Compound noise of photons and secondary electrons: comments in the margin

The statement under comment. A resist volume absorbs K photons, where K is Poisson distributed with mean N > 0. Photon i releases Xᵢ electrons. The Xᵢ are independent of one another and of K, and share the mean m > 0 and the variance Fm. The total S = X₁ + … + X_K then has the relative variance

Var S / ⟨S⟩² = (1 + F/m)/N.

The proof counts whatever a photon yields. In a model resist exposed at 193 nm, the counted objects are photochemical events, and each absorbed photon causes at most one.

[1] At "Poisson distributed with mean N"

The mean alone does not fix the result; the variance of K enters too. Hold K = k fixed first. A sum of k independent yields has mean km and variance kFm. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

Var S = N·Fm + m²·Var K.

Since ⟨S⟩ = Nm, division by N²m² gives

Var S / ⟨S⟩² = F/(mN) + Var K / N².

The Poisson law has Var K = N, which turns the last term into 1/N. If exactly N photons were absorbed every time, that term would vanish and F/(mN) would remain. The 1 in the bracket is therefore the Poisson noise of the photons, and F/m is the noise of the yield.

[2] At "variance Fm"

F is the ratio of variance to mean for the yield of one photon. The same ratio for the total follows from [1] with Var K = N:

Var S / ⟨S⟩ = F + m.

The two ratios differ by m, so a ratio measured on S cannot be inserted for F without subtracting m.

[3] The smallest model: two outcomes

If the yield has a single possible value, its variance is zero and F = 0. Two values are thus the fewest that show both noise terms. Let a photon cause one event with probability p and none with probability 1 − p, where 0 < p ≤ 1. Because X is 0 or 1, X² = X, and hence

m = ⟨X⟩ = p,
⟨X²⟩ − ⟨X⟩² = p − p² = p(1 − p),
F = 1 − p.

F is no longer a free parameter. The general statement becomes

(1 + (1 − p)/p)/N = 1/(pN).

Inserting F = 1, as for a Poisson yield, would give (1 + p)/(pN), which is too large by the factor 1 + p.

[4] The same model solved without the general statement

The probability of j events is a sum over all photon numbers k ≥ j:

P(j) = Σₖ e^(−N) (N^k/k!) · [k!/(j!(k − j)!)] · p^j (1 − p)^(k−j).

Cancel k! and write k = j + l:

P(j) = e^(−N) ((pN)^j/j!) · Σₗ [N(1 − p)]^l / l!, with l = 0, 1, 2, …

The remaining sum is e^(N(1−p)), so

P(j) = e^(−pN) (pN)^j / j!.

The events are Poisson distributed with mean pN. Their variance is also pN, and their relative variance is pN/(pN)² = 1/(pN). This equals the result of [3] for every N > 0 and every allowed p.

[5] Where the two noise terms went

The closed form 1/(pN) hides the split into photons and yield. The derivation in [1] restores it:

photon part of Var S: m²N = p²N,
yield part of Var S: NFm = p(1 − p)N.

The sum is pN. The photons contribute the share p of the variance and the random yield contributes the share 1 − p. It would be double counting to take 1/(pN) as the noise of the events and then add 1/N for the photons.

[6] At "absorbs K photons"

Absorption is itself a stage with two outcomes. Let the number of incident photons be Poisson distributed with mean N₀, and let each be absorbed independently with probability a. The sum in [4], with N₀ for N and a for p, shows that K is Poisson distributed with mean N = aN₀. This supplies the premise of the statement. The relative variance of the events is then 1/(apN₀).

[7] Numbers

Take a vacuum wavelength λ = 193 nm, an incident dose D = 200 J/m² and a square of side L = 10 nm, counted through the full film thickness. The model assumes an absorbed fraction a = 0.1 and an event probability p = 0.25. With photon energy hc/λ,

N₀ = D L² λ/(hc) = 1.943 × 10⁴,
N = aN₀ = 1943,
⟨S⟩ = pN = 485.8.

The general statement gives, term by term:

photon term 1/N: 5.146 × 10⁻⁴
yield term F/(mN): 0.001544
sum: 0.002058

The direct solution of [4] gives 1/(pN) = 0.002058. The relative standard deviation of the number of events is 4.54 %. With p = 1 and the same N it would be 2.27 %.

[8] The two noise terms at large yield

A variance cannot be negative, so F ≥ 0, and the relative variance is at least 1/N at given N. In the two-outcome model the largest mean yield is m = 1. It is reached at p = 1, where F = 0 and the relative variance is exactly 1/N. Raising p to 1 multiplies the relative standard deviation by √p; a further reduction within the model requires a larger N.

Raising p to 1 is plotted for the relative variance and its two terms, with N = 1943 held fixed as in [7]. The yield term exceeds the photon term below p = 1/2 and vanishes at p = 1, where the sum meets the constant photon term 1/N.

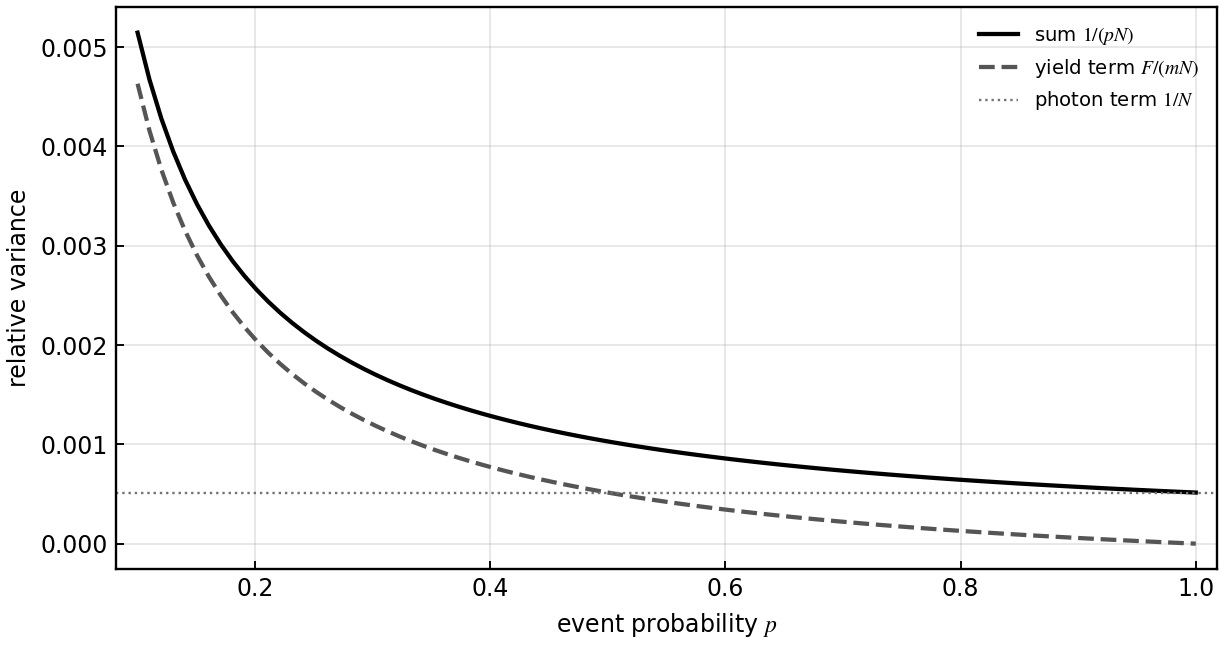

For yields above one, let each successful photon release g electrons instead of one event, with g a fixed positive integer. Then

m = gp,
variance = g²p(1 − p),
F = g(1 − p),
F/m = (1 − p)/p.

The factor g cancels, and the relative variance stays 1/(pN). Here a large mean yield removes neither the photon term nor the yield term, because F grows in proportion to m. The yield term vanishes at large m if F/m tends to zero, for instance at constant F.

[9] At "independent of one another"

Suppose first that each photon meets its own event probability, drawn independently from a distribution with mean p. The outcome is still 0 or 1, and its total probability of being 1 is p. The result 1/(pN) is unchanged.

Suppose instead that all photons in one volume share the same probability, which varies from volume to volume with mean p and variance σ². At a fixed value p′, the number of events is Poisson distributed with mean and variance p′N. The law of total variance now gives

Var S = pN + σ²N²,
Var S / ⟨S⟩² = 1/(pN) + σ²/p².

The second term does not depend on N, so more photons do not reduce it. The yields are no longer independent once the shared probability is averaged over, and this is the premise that excludes the extra term from the original statement.